# Water-hammer pressure and its duration in droplet impact

When a drop of radius $R$ and density $\rho$ strikes a rigid wall at a speed $V$ far below its sound speed $c$, the contact area first spreads faster than sound can travel through the drop. During this stage the free surface cannot relieve the compressed liquid. This page derives three results for the stage:

- the pressure averaged over the contact area is $\rho cV$;
- the stage ends at the contact radius $a_*=RV/c$;
- it lasts for the time $t_*=RV/(2c^2)$.

The derivation also gives the pressure at the centre and at the edge of the contact, which differ from the average.

## 1. Premises and conventions

1. The drop is a sphere before contact. All its parts move with the same velocity $V$, normal to a flat, smooth, rigid wall.
2. Viscosity, surface tension, gravity and the surrounding gas are left out of the model. The free surface is therefore a surface of constant pressure.
3. The symbol $p$ denotes the pressure above that constant value, so $p=0$ on the free surface and in the undisturbed drop.
4. The sound speed $c$ is constant, and the Mach number $M=V/c$ is small. Results hold to leading order in $M$ unless more is stated.

We work in the frame that moves with the undisturbed drop. In it the liquid is at rest before contact and the wall advances into it at speed $V$. A change to a frame in uniform motion leaves the pressure unchanged, so the result applies directly to a drop that flies at a fixed wall.

The origin is the point of first contact, at time $t=0$. The $z$ axis points into the liquid, and $r$ is the distance from this axis. The centre of the sphere lies at $z=R$, and the wall is the plane $z=Vt$.

## 2. How the contact circle spreads

Let $\theta$ be the angle at the centre of the sphere between the downward axis and a point of the surface. That point has height $R(1-\cos\theta)$ and distance $R\sin\theta$ from the axis. As long as the surface ahead of the wall is undisturbed, the wall meets it in a circle given by

$$
Vt=R(1-\cos\theta),\qquad a=R\sin\theta .
$$

Here $a(t)$ is the contact radius. Differentiating the first relation gives $V=R\sin\theta\,\dot\theta$. The circle therefore moves along the surface of the sphere at the speed

$$
R\dot\theta=\frac{V}{\sin\theta}.
$$

This speed is unbounded as $\theta\to0$ and falls as the circle grows. However small $V$ may be, the first part of the spreading is thus faster than sound. Eliminating $\theta$ from the two relations gives

$$
a^2=2RVt-V^2t^2 .
$$

## 3. When sound overtakes the circle

A comparison of the circle's speed with $c$ suggests when the fast stage ends. To prove it, we must show that no signal sent earlier from any part of the wall has already arrived.

**Which wall point is nearest.** Take a point on the surface at angle $\theta<\pi/2$, which the wall reaches at time $t$. Consider a signal that leaves a wall point at an earlier time $t'$, when the circle stood at $\theta'$. All wall points at time $t'$ have the same height. Their distance from the axis is at most $a(t')$, which is smaller than $a(t)$. The one nearest to the chosen surface point therefore lies on the contact circle, in the same plane through the axis. Its distance is the chord

$$
d=2R\sin\frac{\theta-\theta'}{2}.
$$

**How much time is available.** The motion of the wall gives

$$
t-t'=\frac{R}{V}(\cos\theta'-\cos\theta)
=\frac{2R}{V}\sin\frac{\theta+\theta'}{2}\,\sin\frac{\theta-\theta'}{2}.
$$

**The comparison.** The signal arrives after the wall if $d>c(t-t')$. The common factor $2R\sin[(\theta-\theta')/2]$ cancels, which leaves

$$
\sin\frac{\theta+\theta'}{2}<\frac{V}{c}.
$$

For a given $\theta$, the left side increases with $\theta'$ and approaches $\sin\theta$ as $\theta'\to\theta$. The inequality therefore holds for every earlier signal if $\sin\theta\le V/c$.

If $\sin\theta>V/c$, it fails for signals sent shortly before. The chord of such a signal is inclined to the wall by $(\theta+\theta')/2$, so the signal rises at the speed $c\sin[(\theta+\theta')/2]>V$. It stays ahead of the wall, travels through liquid, and reaches the surface before the contact circle does.

The fast stage thus ends at $\sin\theta_*=V/c$, where

$$
\boxed{a_*=\frac{RV}{c}}
$$

No expansion in $M$ was needed for this radius once the signal speed was taken as $c$. The corresponding time is

$$
t_*=\frac{R}{V}\left(1-\sqrt{1-M^2}\right)
=\frac{RV}{2c^2}\left(1+\frac{M^2}{4}+\dots\right),
$$

and to leading order

$$
\boxed{t_*=\frac{RV}{2c^2}}
$$

Surface points beyond $\theta_*$ are also undisturbed until $t_*$. A wall point reached before $t_*$ lies inside or on the sphere, in a direction from its centre that makes an angle $\beta<\theta_*$ with the downward axis. Its distance from a surface point does not decrease as the angle between their directions from the centre grows. For a surface point at $\theta>\theta_*$ this angle is at least $\theta-\beta$, while for the nearest point at $\theta_*$ it is $\theta_*-\beta$. No signal therefore reaches the points beyond $\theta_*$ before $t_*$. Hence the whole surface outside the contact circle remains undisturbed throughout $0<t<t_*$, and the geometry of Section 2 applies.

In this interval the term $V^2t^2$ in $a^2$ is smaller than $2RVt$ by the factor $Vt/(2R)$, which is at most $M^2/4$ to leading order. We therefore use

$$
a^2=2RVt=a_*^2\,\frac{t}{t_*}.
$$

## 4. The acoustic problem

**Equations.** Let $\mathbf u$ be the velocity of the liquid in the chosen frame. For small disturbances of a liquid at rest, the balances of momentum and mass are

$$
\rho\frac{\partial\mathbf u}{\partial t}=-\nabla p,\qquad
\frac{\partial p}{\partial t}=-\rho c^2\,\nabla\!\cdot\mathbf u .
$$

The omitted term $(\mathbf u\cdot\nabla)\mathbf u$ is of order $V^2/\ell$ for a disturbance of length $\ell$ and velocity $V$. The retained term $\partial\mathbf u/\partial t$ is of order $cV/\ell$, because the disturbance passes in a time $\ell/c$. Their ratio is $M$. The relative density change $p/(\rho c^2)$ is also of order $M$ when $p$ is of order $\rho cV$.

**Flat boundary.** Up to $t_*$ the wall advances by $Vt_*=RM^2/2=a_*M/2$. The surface of the drop inside the radius $a_*$ rises by no more than this height, to leading order. Both are smaller than $a_*$ by a factor of order $M$, so the boundary conditions may be imposed on the plane $z=0$.

**Half-space.** Sound travels at most $ct_*=a_*/2$ during the stage, and $a_*/R=M$. The far side of the drop therefore has no influence yet, and the liquid can be treated as filling the half-space $z>0$.

**Boundary values.** Under the contact area the liquid must move with the wall. Outside it, Section 3 has shown that the liquid is undisturbed. Hence on $z=0$, for $0<t<t_*$,

$$
u_z=\begin{cases}V,& r<a(t),\\ 0,& r>a(t).\end{cases}
$$

The normal velocity is now known on the entire boundary. This makes the problem solvable without a separate calculation of the free surface.

## 5. The average pressure

The total force follows from integrating the equations over planes parallel to the wall. Define

$$
P(z,t)=\iint p\,dx\,dy,\qquad Q(z,t)=\iint u_z\,dx\,dy .
$$

The disturbance has a finite extent, so the integrals of $\partial u_x/\partial x$ and $\partial u_y/\partial y$ vanish. What remains is a one-dimensional acoustic problem:

$$
\rho\frac{\partial Q}{\partial t}=-\frac{\partial P}{\partial z},\qquad
\frac{\partial P}{\partial t}=-\rho c^2\frac{\partial Q}{\partial z}.
$$

The liquid starts at rest and the wall is the source of the disturbance, so the waves travel towards positive $z$. We write $P=f(t-z/c)$. The first equation becomes

$$
\rho\frac{\partial Q}{\partial t}=\frac{1}{c}f'(t-z/c).
$$

Integrating from the state of rest gives $Q=f/(\rho c)$, and therefore

$$
P=\rho c\,Q .
$$

This is the plane water-hammer relation, here obtained for quantities integrated over a plane. At the wall, $Q=V\pi a^2$. The pressure outside the contact area is zero, so $P(0,t)$ equals the force $F$ on the contact area:

$$
F(t)=\rho cV\,\pi a^2(t),\qquad 0<t<t_* .
$$

Division by the contact area gives

$$
\boxed{\bar p=\frac{F}{\pi a^2}=\rho cV}
$$

The average pressure stays constant during the fast stage, while the force grows in proportion to the area. With $a^2=2RVt$, the force is $F=2\pi\rho cRV^2t$.

## 6. The local pressure

The average does not show how the pressure is distributed. For this we introduce a velocity potential $\Phi$ with $\mathbf u=\nabla\Phi$ and $p=-\rho\,\partial\Phi/\partial t$. For a half-space initially at rest with known normal velocity on its boundary, the Rayleigh integral gives the potential at a wall point:

$$
\Phi(r,t)=-\frac{1}{2\pi}\iint\frac{u_z(r',t-s/c)}{s}\,dS' .
$$

Here $s$ is the distance from the field point to the source point, and $r'$ is the distance of the source point from the axis.

**Polar coordinates about the field point.** Let $\alpha$ be the angle between the outward radial direction and the direction to the source. Then $dS'=s\,ds\,d\alpha$ and

$$
r'^2=r^2+s^2+2rs\cos\alpha .
$$

The factor $s$ in $dS'$ cancels the denominator. A source contributes the velocity $V$ if contact had been made there by the time $t-s/c$, which means

$$
r^2+s^2+2rs\cos\alpha<2RV\left(t-\frac{s}{c}\right).
$$

**Scaled variables.** Let $x=r/a_*$, $y=s/a_*$ and $\tau=t/t_*$. With $2RV=a_*^2/t_*$ and $a_*/c=2t_*$, the condition becomes

$$
y^2+2y(1+x\cos\alpha)-(\tau-x^2)<0 .
$$

For a point inside the contact area, $x^2<\tau$. The quadratic then has one negative and one positive root, and the contributing sources fill the interval $0<y<y_m$ with

$$
y_m=\sqrt{(1+x\cos\alpha)^2+\tau-x^2}-(1+x\cos\alpha).
$$

The potential is therefore

$$
\Phi=-\frac{Va_*}{2\pi}\int_0^{2\pi}y_m\,d\alpha .
$$

**Pressure.** We differentiate with respect to $t=t_*\tau$ and use $a_*/t_*=2c$. The factor $2$ cancels the $1/2$ from the derivative of the square root:

$$
p(r,t)=\frac{\rho cV}{2\pi}\int_0^{2\pi}
\frac{d\alpha}{\sqrt{(1+x\cos\alpha)^2+\tau-x^2}} .
$$

This holds inside the contact area for $0<t<t_*$. Two special cases follow.

**Centre.** At $x=0$ the integrand does not depend on $\alpha$, so

$$
p(0,t)=\frac{\rho cV}{\sqrt{1+t/t_*}} .
$$

The pressure at first contact is $\rho cV$. By the end of the fast stage the central value has fallen to $\rho cV/\sqrt2$.

**Edge.** As the field point approaches the edge from inside, $x^2\to\tau$ and the square root becomes $1+x\cos\alpha$. The standard integral

$$
\int_0^{2\pi}\frac{d\alpha}{1+x\cos\alpha}=\frac{2\pi}{\sqrt{1-x^2}},\qquad 0\le x<1,
$$

then gives

$$
p_{\rm edge}(t)=\frac{\rho cV}{\sqrt{1-t/t_*}} .
$$

The edge pressure thus exceeds the average while the central pressure lies below it. The average over the area remains $\rho cV$, as Section 5 requires.

The integral for $p(r,t)$ also gives the pressure between the centre and the edge, plotted here in units of $\rho cV$ against $r/a(t)$ for $t/t_*$ fixed at 1/4, 1/2 and 3/4. At each time the pressure rises outwards and crosses the average. As the contact spreads, the central pressure falls and the edge pressure grows.

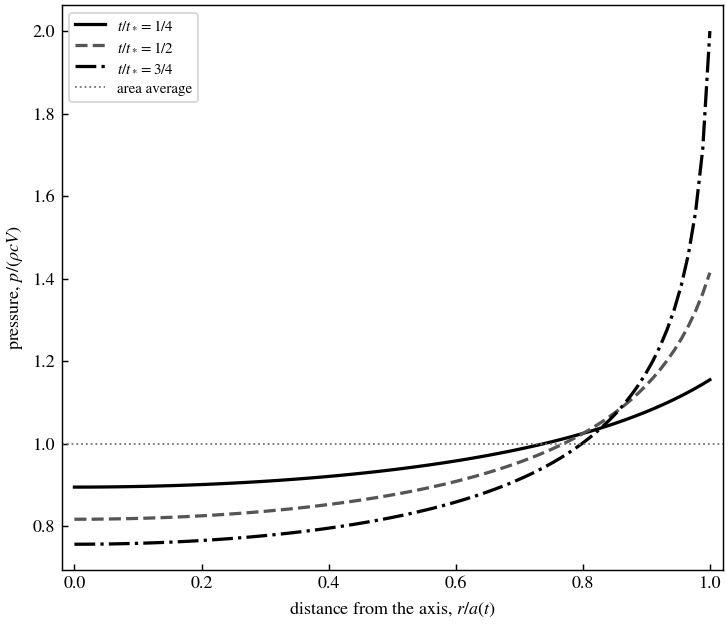

The edge formula grows without bound as $t\to t_*$. From $a^2=a_*^2t/t_*$ and $a_*/t_*=2c$, the edge moves at the speed $\dot a=c\sqrt{t_*/t}$. Near $t_*$ this exceeds $c$ by the relative amount $(1-t/t_*)/2$. The motion of the liquid, which linear acoustics neglects, changes the signal speed by a relative amount of order $p/(\rho c^2)$, which at the edge is $M/\sqrt{1-t/t_*}$. This change must be small compared with the margin by which the edge outruns sound. The edge formula therefore requires $(1-t/t_*)^{3/2}\gg M$, that is, $1-t/t_*\gg M^{2/3}$.

## 7. When the centre learns of the free surface

After $t_*$, sound reaches the free surface ahead of the contact circle. The surface there must keep $p=0$ and is free to move, so the condition $u_z=0$ outside the contact area no longer holds. This change begins at radius $a_*$ and time $t_*$.

The news of it travels inwards at speed $c$. It reaches the centre at

$$
t_c=t_*+\frac{a_*}{c}=t_*+2t_*=3t_*=\frac{3RV}{2c^2}.
$$

Until then, the central pressure depends on sources whose boundary values are still those of Section 4. The formula for $x=0$ confirms this. Its outermost source lies at $y_m=\sqrt{1+\tau}-1$, which reaches $1$ at $\tau=3$. The central formula consequently remains valid up to $3t_*$, where

$$
p(0,3t_*)=\frac{\rho cV}{2}.
$$

Two durations must therefore be kept apart. The time $t_*$ is the duration of the fast stage, with average pressure $\rho cV$ over the contact area. The time $3t_*$ is the duration for which the centre remains unaffected by the free surface.

## 8. Momentum transferred in the fast stage

The impulse on the wall up to $t_*$ is the time integral of the force:

$$
J=\int_0^{t_*}2\pi\rho cRV^2t\,dt
=\pi\rho cRV^2t_*^2=\frac{\pi\rho R^3V^4}{4c^3}.
$$

The drop arrives with momentum $\tfrac43\pi\rho R^3V$. The transferred fraction is

$$
\frac{J}{\tfrac43\pi\rho R^3V}=\frac{3}{16}M^3 .
$$

At small $M$ the fast stage thus combines a pressure proportional to $V$ with a small share of the drop's momentum. The small share follows from the short duration and the small contact area.

## 9. Numerical illustration

Consider a water drop of diameter 20 µm, so that $R$ is 10 µm, which strikes a rigid wall at 50 m/s. The model liquid has an assumed density of 1000 kg/m³ and an assumed sound speed of 1500 m/s. The results below are those of this model.

The Mach number is $M=V/c=$ 0.0333. The formulas give:

| Quantity | Formula | Value |
|---|---|---|
| Average pressure in the fast stage | $\rho cV$ | 75 MPa |
| Contact radius at its end | $RV/c$ | 333 nm |
| Duration of the fast stage | $RV/(2c^2)$ | 111 ps |
| Central pressure at $t_*$ | $\rho cV/\sqrt2$ | 53.0 MPa |
| Force on the wall at $t_*$ | $\rho cV\,\pi a_*^2$ | 2.62 × 10⁻⁵ N |
| Arrival of the free-surface signal at the centre | $3RV/(2c^2)$ | 333 ps |
| Fraction of momentum transferred by $t_*$ | $3M^3/16$ | 6.94 × 10⁻⁶ |

The model drop therefore loads its contact area with an average water-hammer pressure of 75 MPa for 111 ps, while the contact spreads to a radius of 333 nm.